Dear Clara,

A relaxed grain boundary groove opens a metal film when its equilibrium depth exceeds the film thickness. The question is how that depth responds when one condition of the film is changed. The reference case is a model metal wiring film on a flat, rigid, inert oxide, with thickness $h=$ 50\,nm and grain diameter $2R=$ 500\,nm, ten times the thickness. Its surface energy is an assumed $\gamma_s=$ 1.5\,J/m$^2$ and its grain boundary energy an assumed $\gamma_{gb}=$ 0.5\,J/m$^2$.

Each change below starts from this reference, and everything it does not name stays fixed.

\begin{enumerate}
\item The grain diameter is doubled to 1000\,nm.
\item The thickness is halved to 25\,nm.
\item An adsorbate lowers the surface energy to an assumed 1.2\,J/m$^2$.
\item A new annealing condition multiplies both energies by the same assumed factor, 0.9.
\item Another boundary population raises the boundary energy to an assumed 2.1\,J/m$^2$.
\end{enumerate}

For each change, does the groove deepen, by how much, and does the film stay closed?

\section*{The groove depth}

I treat every grain as a circular cylinder of radius $R$ with fixed vertical boundaries. It keeps its own volume, both energies are isotropic, and $\gamma_{gb}<2\gamma_s$. The film starts flat and anneals until its surface reaches capillary equilibrium. The mean curvature is then constant, so the axisymmetric grain surface is a spherical cap.

Let $\theta<90^\circ$ be the angle between the surface and the horizontal at the groove root. The sphere has radius $\rho=R/\sin\theta$. Slicing the cap horizontally, with $z$ measured from the centre of the sphere, gives its volume:
\begin{equation}
V=\int_{\rho\cos\theta}^{\rho}\pi(\rho^2-z^2)\,dz
=\pi R^3\,\frac{2-3\cos\theta+\cos^3\theta}{3\sin^3\theta}.
\end{equation}
The groove root lies a depth $d$ below the original surface. Volume conservation requires $\pi R^2h=\pi R^2(h-d)+V$, hence $d=V/(\pi R^2)$. With $t=\tan(\theta/2)$ this becomes
\begin{equation}
d=R\,\frac{2-3\cos\theta+\cos^3\theta}{3\sin^3\theta}
=\frac{R\,t(3+t^2)}{6}.
\label{eq:depth}
\end{equation}

The angle follows from the energy. The cap has area $\pi R^2(1+t^2)$. Each boundary is shared by two grains, so half of its area, $\pi R(h-d)$, is charged to each. The interface with the oxide contributes a constant while the film is closed. Apart from that constant, the energy $F$ of a grain obeys
\begin{equation}
\frac{F}{\pi R^2}=\gamma_s(1+t^2)+\gamma_{gb}\left[\frac{h}{R}-\frac{t(3+t^2)}{6}\right].
\end{equation}
Setting the derivative with respect to $t$ to zero gives
\begin{equation}
\sin\theta=\frac{2t}{1+t^2}=\frac{\gamma_{gb}}{2\gamma_s}.
\label{eq:angle}
\end{equation}
The second derivative, $2\gamma_s-\gamma_{gb}t$, is positive for $t<1$, so this is a minimum.

If $d>h$, the groove root, starting at depth zero and moving towards $d$, must reach the oxide on the way. The film then opens at the boundary. The rupture criterion is therefore $d>h$.

\section*{Prediction by reasoning}

Dividing (\ref{eq:depth}) by (\ref{eq:angle}) separates a simple proportionality from an amplification:
\begin{equation}
d=\frac{R\sin\theta}{4}\,(1+t^2)\left(1+\frac{t^2}{3}\right).
\label{eq:amp}
\end{equation}
The two brackets exceed 1 and grow with $t$, which itself grows with $\gamma_{gb}/\gamma_s$. The depth is thus proportional to $R$, independent of $h$, and rises more than in proportion to $\gamma_{gb}/\gamma_s$. The five answers follow.

\begin{enumerate}
\item \emph{Larger grains.} The angle is unchanged, so $d$ doubles and $d/h$ doubles.
\item \emph{Thinner film.} The depth does not change, but $d/h$ doubles. Changes 1 and 2 therefore bring the film equally close to rupture by the measure $d/h$. The metal left under the groove, $h-d=h(1-d/h)$, is half as thick after change 2 as after change 1.
\item \emph{Lower surface energy.} A cheaper surface resists the boundary's pull less, and the groove deepens. The ratio $\gamma_{gb}/\gamma_s$ rises by a factor of 1.25, so $d$ rises by more than this factor.
\item \emph{Both energies lowered together.} Their ratio is unchanged, and so are the angle and the depth. The response is zero.
\item \emph{Higher boundary energy.} The groove deepens by more than the factor 4.2 by which $\gamma_{gb}$ rises. The first factor in (\ref{eq:amp}) alone gives $d/h=$ 0.875. This is a lower bound that lies below 1, so it does not decide whether the film survives. The amplification has to be calculated.
\end{enumerate}

\section*{Prediction by calculation}

For $\theta<90^\circ$, equation (\ref{eq:angle}) has the solution
\begin{equation}
t=\frac{\sin\theta}{1+\sqrt{1-\sin^2\theta}},\qquad
\sin\theta=\frac{\gamma_{gb}}{2\gamma_s}.
\end{equation}
In the reference film $\theta=$ 9.59$^\circ$ and $d=$ 10.5\,nm. The groove takes up a fraction 0.210 of the thickness, and the film stays closed.

At fixed energies, $d=h$ defines a critical ratio of grain diameter to thickness,
\begin{equation}
\left(\frac{2R}{h}\right)_{c}=\frac{12}{t(3+t^2)}.
\label{eq:crit}
\end{equation}
A film with a larger ratio opens. The table compares this threshold with the actual ratio.

\begin{center}
\begin{tabular}{lccccc}
Case & $d$ (nm) & $h-d$ (nm) & $d/h$ & $2R/h$ & $(2R/h)_c$ \\
\hline
Reference & 10.5 & 39.5 & 0.210 & 10 & 47.6 \\
1. Diameter doubled & 21.0 & 29.0 & 0.421 & 20 & 47.6 \\
2. Thickness halved & 10.5 & 14.5 & 0.421 & 20 & 47.6 \\
3. $\gamma_s$ lowered & 13.2 & 36.8 & 0.264 & 10 & 37.8 \\
4. Both energies scaled & 10.5 & 39.5 & 0.210 & 10 & 47.6 \\
5. $\gamma_{gb}$ raised & 53.9 & open & 1.08 & 10 & 9.28 \\
\end{tabular}
\end{center}

In case 5 the tabulated $d$ is the depth that a closed film would need for equilibrium. It exceeds the thickness, so the groove reaches the oxide first.

Changes 1 and 2 move the film towards a fixed threshold by raising $2R/h$. Changes 3 and 5 leave $2R/h$ alone and lower the threshold. In change 3 the depth grows by a factor of 1.257, just above the 1.25 set by the energy ratio. In change 5 it grows by a factor of 5.12, and the amplification carries the film across the threshold.

The full depth bends upwards away from the straight line of the first factor in (\ref{eq:amp}) as the boundary energy rises. Both are plotted against $\gamma_{gb}$ for $\gamma_s=$ 1.5\,J/m$^2$ and $2R=$ 500\,nm, with the film thickness $h=$ 50\,nm as the limit for a closed film. At the boundary energy of change 5, the straight line is still below this limit, while the full depth is already above it.

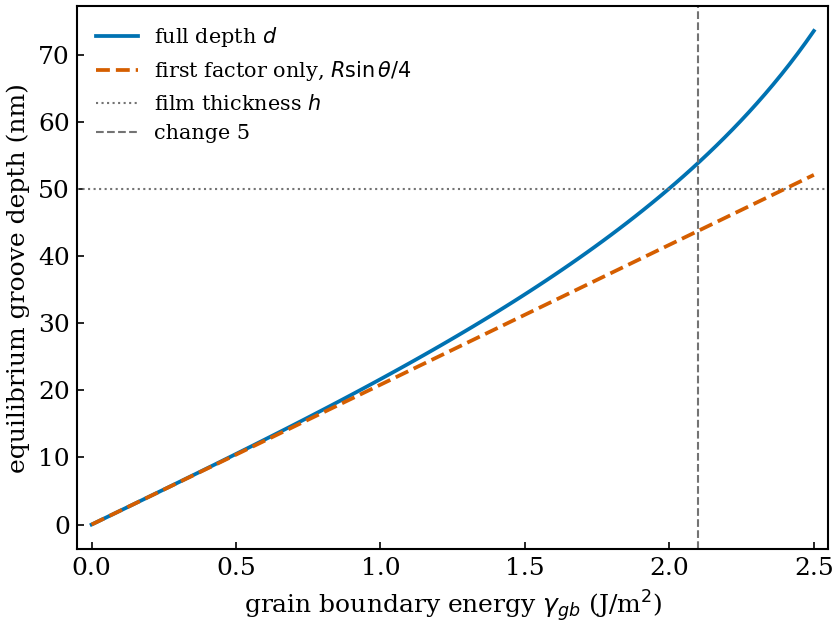

The boundary energy at which the reference geometry fails can be found directly. Setting $d=h$ in (\ref{eq:depth}) gives $t_c^3+3t_c=6h/R$, whose real root is
\begin{equation}
t_c=2\sinh\left[\frac{1}{3}\,\mathrm{arsinh}\left(\frac{3h}{R}\right)\right],
\qquad
\left(\frac{\gamma_{gb}}{\gamma_s}\right)_c=\frac{4t_c}{1+t_c^2}.
\end{equation}
For grains ten times as wide as the film is thick, the critical energy ratio is 1.33. The reference film has 0.333, change 3 brings it to 0.417, and change 5 to 1.40. Of the five changes, the last alone opens this model film.

With best wishes,

Martin